Appendix A. Hahn and stimulated echoes for arbitrary flip angles

Premises and conventions

The sample is an ensemble of non-interacting electron spins in a static field B₀ along +z. An isochromat is a group of spins that share one precession frequency. Apart from relaxation, its magnetisation M obeys dM/dt = γ B × M. Here γ = gμ_B/ħ is positive, and the order of the factors accounts for the electron's moment being opposite to its spin. Rotations are right-handed. The drive is a transverse field of magnitude B₁ that turns about +z at the angular frequency ω. In the frame turning at ω the Bloch equation reads

dM/dt = W × M − (Mx, My, 0)/T₂ − (0, 0, Mz − M₀)/T₁,
W = (ω₁ cos φ, ω₁ sin φ, Δ).   (A1)

In it ω₁ = γB₁, φ is the phase of the drive, and the offset Δ is the isochromat's angular precession frequency minus ω. T₁ and T₂ are the longitudinal and transverse relaxation times. Three premises are used.

(P1) Each isochromat keeps its offset. The offsets have a normalised distribution f(Δ), and ⟨…⟩ denotes the average over f.

(P2) M₀, T₁, T₂ and ω₁ are the same for all isochromats, and each sequence starts from equilibrium, M = (0, 0, M₀).

(P3) The pulses are hard: offset and relaxation are dropped from (A1) during a pulse, and its length counts as zero on the time axis. A pulse of actual length t_p has the flip angle θ = ω₁t_p.

The signal is ⟨m⟩, where m = Mx + iMy, and a star denotes the complex conjugate. Pulses 1, 2 and 3 act at t = 0, τ and τ + T, with flip angles θₖ and phases φₖ. The time elapsed since the latest pulse is u. The abbreviations are

sₖ = sin θₖ,  cₖ = cos θₖ,  pₖ = cos²(θₖ/2),  qₖ = sin²(θₖ/2),  E(t) = exp(−t/T₂).

Problem 1. Free precession and dephasing

Solve (A1) without the drive. Find the signal of isochromats that start with a common value of m, and evaluate it for a Gaussian line centred on Δ = 0.

Solution. With ω₁ = 0 the transverse equations combine into dm/dt = (iΔ − 1/T₂)m, and the longitudinal one is dMz/dt = (M₀ − Mz)/T₁. Hence

m(u) = m(0) exp(iΔu) E(u),
Mz(u) = M₀ + [Mz(0) − M₀] exp(−u/T₁).   (A2)

If m(0) does not depend on Δ, the signal is m(0)E(u)G(u), where

G(u) = ⟨exp(iΔu)⟩ = ∫ f(Δ) exp(iΔu) dΔ.   (A3)

Normalisation gives G(0) = 1, and G(−u) = G(u)* because f is real. For the Gaussian f(Δ) = exp[−Δ²/(2σ²)]/[σ√(2π)], completing the square in the exponent gives

G(u) = exp(−σ²u²/2),   (A4)

whose full width at half height is 2√(2 ln 2)/σ.

The factor E shortens the transverse vector of each isochromat, whereas G describes the spreading of their directions. The set is called fully dephased over an interval when G of that interval is zero. For the Gaussian line this is the limit in which the interval is long compared with 1/σ.

Problem 2. The action of one pulse

Express m′ and Mz′, the values just after a hard pulse of angle θ and phase φ, through m, m* and Mz just before it.

Solution. For φ = 0, (A1) and (P3) describe a rotation by θ about x:

Mx′ = Mx,  My′ = My cos θ − Mz sin θ,  Mz′ = My sin θ + Mz cos θ.

Inserting Mx = (m + m*)/2 and iMy = (m − m*)/2 gives

m′ = m (1 + cos θ)/2 + m* (1 − cos θ)/2 − iMz sin θ.

For another phase, take axes turned by φ about z. In them the drive lies along x and the transverse magnetisation is m exp(−iφ). Applying the rotation there and multiplying the transverse result by exp(iφ) yields

m′ = cos²(θ/2) m + sin²(θ/2) exp(2iφ) m* − i sin θ exp(iφ) Mz,   (A5)

Mz′ = cos θ Mz + sin θ Im[m exp(−iφ)].   (A6)

The first term of (A5) keeps the precession phase that m has gathered, and the second reverses it. The third turns longitudinal into transverse magnetisation. The last term of (A6) does the converse and thereby writes the precession phase into Mz.

Problem 3. The Hahn echo

Find m after two pulses. Show that a fully dephased set gives an echo at t = 2τ, and find its amplitude.

Solution. The first pulse turns the equilibrium state into m = −iM₀s₁ exp(iφ₁) and Mz = M₀c₁. By (A2), just before the second pulse,

m = −iM₀s₁ exp(iφ₁) exp(iΔτ) E(τ),
Mz = Z, with Z = M₀[1 − (1 − c₁) exp(−τ/T₁)].   (A7)

Z does not depend on Δ. Applying (A5) and then (A2) for a time u gives three terms:

m = −iM₀s₁p₂ exp(iφ₁) exp[iΔ(u + τ)] E(τ + u)
  + iM₀s₁q₂ exp[i(2φ₂ − φ₁)] exp[iΔ(u − τ)] E(τ + u)
  − iZs₂ exp(iφ₂) exp(iΔu) E(u).   (A8)

The sign of the second term is positive because conjugation turns −i into +i. Averaging replaces the three offset factors by G(u + τ), G(u − τ) and G(u). The first and third terms are thus the free decays started by pulses 1 and 2. In the second term the phase gathered after pulse 2 cancels the reversed phase at u = τ, whatever the value of Δ. This term is the echo, and its shape is G(u − τ) times the relaxation factor.

At u = τ, that is t = 2τ, the other two terms carry G(2τ) and G(τ). If the set is fully dephased over τ and 2τ, they vanish and

⟨m(2τ)⟩ = i exp[i(2φ₂ − φ₁)] A_H,

A_H = M₀ sin θ₁ sin²(θ₂/2) exp(−2τ/T₂).   (A9)

With both phases zero and 0 < θ₁ < π, the first pulse leaves the transverse magnetisation along −y and the echo forms along +y. T₁ enters (A8) through Z, which is absent from the echo term, so A_H does not depend on T₁.

Problem 4. The stored pattern and the stimulated echo

Find Mz between pulses 2 and 3. Show that the third pulse draws from it an echo at t = 2τ + T, and find the amplitude.

Solution. Insert (A7) into (A6). Since Im[−i exp(ix)] = −cos x for real x, the value just after pulse 2 is

Mz = c₂Z − M₀s₁s₂ E(τ) cos(Δτ + φ₁ − φ₂).

The second term is a pattern along the line, with period 2π/τ in Δ. Its average is proportional to Re[G(τ) exp(i(φ₁ − φ₂))], so it adds nothing to ⟨Mz⟩ in a fully dephased set. By (A2) it does not precess, and it decays with T₁. Just before pulse 3,

Mz = Z′ − M₀s₁s₂ E(τ) exp(−T/T₁) cos(Δτ + φ₁ − φ₂),
Z′ = M₀ + (c₂Z − M₀) exp(−T/T₁).   (A10)

The recovery towards M₀ is the same for all offsets and is contained in Z′.

The third term of (A5), followed by free precession, multiplies (A10) by −is₃ exp(iφ₃) exp(iΔu) E(u). Write the cosine as half the sum of two exponentials. The pattern then contributes to m

(i/2) M₀s₁s₂s₃ E(τ + u) exp(−T/T₁)
  × ( exp[i(φ₃ + φ₁ − φ₂)] exp[iΔ(u + τ)] + exp[i(φ₃ + φ₂ − φ₁)] exp[iΔ(u − τ)] ).   (A11)

The first exponential continues to dephase and averages to G(2τ) at u = τ. The second is independent of Δ at that moment, which is t = 2τ + T. It is the stimulated echo, and its contribution to the signal is

i exp[i(φ₃ + φ₂ − φ₁)] A_S,

A_S = (M₀/2) sin θ₁ sin θ₂ sin θ₃ exp(−2τ/T₂ − T/T₁).   (A12)

The factor 1/2 arises because one of the two halves of the cosine refocuses. The relaxation factor records two intervals τ spent in the transverse plane and one interval T spent along z.

Problem 5. The complete signal after three pulses

List all terms of m after pulse 3. State when the signal at t = 2τ + T is the stimulated echo alone, and find a combination of pulse phases that removes coincident echoes.

Solution. Write

m = i Σⱼ Cⱼ exp(iψⱼ) exp[iΔ(u − uⱼ)] E(u),   (A13)

so that term j is in phase at u = uⱼ. The transverse magnetisation just before pulse 3 is (A8) with u = T. The first term of (A5) multiplies its three parts by p₃ and gives terms 1 to 3. The second term of (A5) gives terms 4 to 6: relative to terms 1 to 3, it replaces p₃ by −q₃, ψⱼ by 2φ₃ − ψⱼ and uⱼ by −uⱼ. Term 7 comes from Z′, and terms 8 and 9 are (A11).

j | uⱼ | ψⱼ | Cⱼ
1 | −T − τ | φ₁ | −M₀s₁p₂p₃ E(τ + T)
2 | τ − T | 2φ₂ − φ₁ | M₀s₁q₂p₃ E(τ + T)
3 | −T | φ₂ | −Zs₂p₃ E(T)
4 | T + τ | 2φ₃ − φ₁ | M₀s₁p₂q₃ E(τ + T)
5 | T − τ | 2φ₃ − 2φ₂ + φ₁ | −M₀s₁q₂q₃ E(τ + T)
6 | T | 2φ₃ − φ₂ | Zs₂q₃ E(T)
7 | 0 | φ₃ | −Z′s₃
8 | −τ | φ₃ + φ₁ − φ₂ | (M₀/2)s₁s₂s₃ E(τ) exp(−T/T₁)
9 | τ | φ₃ + φ₂ − φ₁ | (M₀/2)s₁s₂s₃ E(τ) exp(−T/T₁)

A term forms an echo after pulse 3 if uⱼ > 0. For T > τ these are terms 4, 5, 6 and 9, and the Hahn echo has already appeared before pulse 3.

At u = τ the average of term j carries G(τ − uⱼ). The signal therefore reduces to (A12) if the set is fully dephased over τ, 2τ, T, T + τ, T + 2τ, |T − τ| and |T − 2τ|. This condition cannot be met at T = τ or T = 2τ, where term 6 or term 5 coincides with the stimulated echo.

For a Gaussian line the remainder can be bounded. Z and Z′ are weighted means of M₀ and a quantity of modulus at most M₀, so every |Cⱼ| ≤ M₀. If T ≥ 3τ, each of the intervals just listed is at least τ. Terms 1 to 8 then add up to a modulus of at most 8M₀G(τ). In the same way the two free decays in (A8) contribute at most 2M₀G(τ) at the Hahn echo.

To remove the coincidences, record four signals with φ₃ = 0 and (φ₁, φ₂) = (0, 0), (π, 0), (0, π), (π, π). Add them with the weights +1/4, −1/4, −1/4, +1/4. A term whose phase contains n₁φ₁ + n₂φ₂ is multiplied by

[1 − exp(iπn₁)][1 − exp(iπn₂)]/4,

which is 1 if both integers are odd and 0 otherwise. Terms 8 and 9 survive. At u = τ the combination equals iA_S[1 + G(2τ)], so dephasing over 2τ suffices to obtain A_S for any T.

Problem 6. The best flip angles

For angles between 0 and π, maximise each echo, first with independent angles and then with equal ones. Find the small-angle limits and the ratio of the echoes for equal pulses.

Solution. With independent angles each factor is maximised separately. The Hahn echo is largest for θ₁ = π/2 and θ₂ = π, where A_H = M₀ exp(−2τ/T₂). The stimulated echo is largest for θ₁ = θ₂ = θ₃ = π/2, where its angular factor, including the 1/2, is 1/2. It vanishes for θ₂ = π, because s₂ = 0 and no pattern is stored.

With equal angles θ the Hahn echo has the angular factor

F(θ) = sin θ sin²(θ/2) = sin θ (1 − cos θ)/2,

dF/dθ = (cos θ − cos 2θ)/2 = (1 − cos θ)(1 + 2 cos θ)/2.

The derivative is positive from θ = 0 up to the angle where cos θ = −1/2, and negative beyond it. The maximum is therefore

θ = 2π/3 = 120°,  F = 3√3/8 = 0.650.   (A14)

This is 1.30 times F(π/2) = 1/2. The stimulated echo of equal pulses has the factor (sin³θ)/2, whose maximum stays at π/2. At 2π/3 it has fallen to 0.650 of that maximum.

For small angles the angular factors of (A9) and (A12) tend to θ₁θ₂²/4 and θ₁θ₂θ₃/2. Both are of third order in B₁, so the response linear in the drive contains neither echo.

For T > τ one train of three equal pulses produces both echoes. Dividing (A12) by (A9) and using sin²θ = 4 sin²(θ/2) cos²(θ/2) gives, for 0 < θ < π,

r = A_S/A_H = (1 + cos θ) exp(−T/T₁).   (A15)

M₀ and T₂ have cancelled from this ratio.

Problem 7. Pulses of finite length

Relax (P3) by keeping the offset during the pulses, while still dropping relaxation there. For equal rectangular pulses with φ = 0 and 0 < θ < π, find the factors by which the two echo terms change. Let τ, T and u count the times of free precession.

Solution. Put Ω = √(ω₁² + Δ²). By (A1) a pulse is now a rotation by ξ = Ωθ/ω₁ about the unit vector n = (ω₁, 0, Δ)/Ω. Rodrigues' formula gives

M′ = M cos ξ + (n × M) sin ξ + n (n·M)(1 − cos ξ).

Define α = cos(ξ/2) + i(Δ/Ω) sin(ξ/2) and β = (ω₁/Ω) sin(ξ/2). Collecting the coefficients of m, m* and Mz yields

m′ = α²m + β²m* − 2iαβMz,
Mz′ = (1 − 2β²)Mz + 2β Im(αm).   (A16)

At Δ = 0 these are (A5) and (A6) with φ = 0.

Follow the same steps as before, leaving the relaxation factors aside. Pulse 1 creates m = −2iαβM₀. Precession, conjugation by pulse 2 and further precession give the Hahn term

2iM₀ α*β³ exp[iΔ(u − τ)].

The pattern stored by pulse 2 is −4M₀β² Re[α² exp(iΔτ)]. Pulse 3 multiplies it by −2iαβ, and its refocusing half becomes

4iM₀ |α|²α*β³ exp[iΔ(u − τ)].

Both terms carry the phase of α*. To first order in Δ the phase of α is Δδ, with δ = tan(θ/2)/ω₁, so to this order the isochromats come into phase at u = τ + δ. Average the two terms at that moment and divide by their hard-pulse values with the same relaxation factors:

η_H = ⟨2α*β³ exp(iΔδ)⟩ / [sin θ sin²(θ/2)],
η_S = ⟨8|α|²α*β³ exp(iΔδ)⟩ / sin³θ.   (A17)

Reversing Δ conjugates the averaged quantities, so both factors are real for a symmetric line. For the Gaussian line they depend on θ and σ/ω₁, and they tend to 1 as σ/ω₁ → 0.

Problem 8. E′ centres in irradiated silica at X band

Represent the E′ centres by a model of independent spins 1/2 that obey (P1) and (P2). Its assumed parameters are g = 2.0, a Gaussian line with a standard deviation of 0.05 mT in field, T₁ = 200 µs, T₂ = 20 µs and a rotating field B₁ = 0.5 mT. The numerical results below belong to this model. The spectrometer operates at ν = 9.5 GHz on the centre of the line, with τ = 1 µs and T = 50 µs.

(a) Find the resonance field and the pulse lengths, and check the dephasing.

(b) Find both echo amplitudes for hard pulses.

(c) Find the effect of the finite pulse length.

(d) A second sample of the same model has an unknown T₁ and receives three equal pulses of an unknown angle between 0 and π. Made-up readings of the echo ratio are r = 0.5 at T = 50 µs and r′ = 0.3 at T′ = 150 µs. Find T₁ and θ.

Solution. (a) The resonance field is B₀ = hν/(gμ_B) = 339 mT. The drive gives ω₁/2π = 14.0 MHz. Pulses of π/2, 2π/3 and π therefore last 17.9 ns, 23.8 ns and 35.7 ns.

Multiplying the field width by γ gives σ/2π = 1.40 MHz. The echo shape G has a full width at half height of 268 ns. The product στ is 8.79, so G(τ) = 1.6 × 10⁻¹⁷. Since T > 3τ, the bound of Problem 5 applies: for hard pulses the other terms contribute at most 1.3 × 10⁻¹⁶ M₀ at either echo.

(b) The Hahn echo appears at t = 2 µs and the stimulated echo at t = 52 µs. Their relaxation factors are exp(−2τ/T₂) = 0.905 and exp(−2τ/T₂ − T/T₁) = 0.705. Equations (A9) and (A12) give:

θ₁, θ₂, θ₃ | A_H/M₀ | A_S/M₀
π/3, π/3, π/3 | 0.196 | 0.229
π/2, π/2, π/2 | 0.452 | 0.352
2π/3, 2π/3, 2π/3 | 0.588 | 0.229
π/2, π, π/2 | 0.905 | 0

Among equal pulses, those of 23.8 ns give the largest Hahn echo and those of 17.9 ns the largest stimulated echo.

The Hahn echo (A9) and the stimulated echo (A12) are compared in the figure as functions of the common angle θ of equal hard pulses, for τ = 1 µs, T = 50 µs, T₁ = 200 µs and T₂ = 20 µs. The stimulated echo peaks at π/2 with 0.352 M₀ and is symmetric about that angle, whereas the Hahn echo goes on rising to 0.588 M₀ at 2π/3. The curves cross where the ratio (A15) equals 1, at θ = 73.5°, and at smaller angles the stimulated echo is the stronger one.

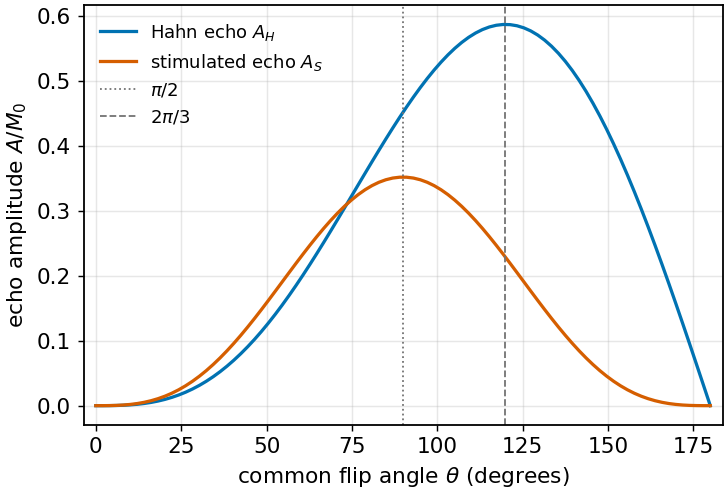

(c) Here σ/ω₁ = 0.100. Numerical integration of (A17) over the Gaussian line gives:

θ | δ (ns) | η_H | η_S
π/2 | 11.4 | 0.99785 | 0.99998
2π/3 | 19.7 | 0.99986 | 1.01166

At both angles, precession during the pulses changes each echo term by less than 2 per cent.

(d) By (A15), the factor 1 + cos θ cancels from r/r′ = exp[(T′ − T)/T₁]. Hence

T₁ = (T′ − T)/ln(r/r′) = 196 µs.

Inserting this value into (A15) gives

cos θ = r exp(T/T₁) − 1 = −0.355,  θ = 111°.

The angle lies below the optimum (A14). Lengthening the pulses by the factor 2π/(3θ) = 1.08 at fixed B₁ brings the Hahn echo of this sample to its equal-pulse maximum, (3√3/8) M₀ exp(−2τ/T₂).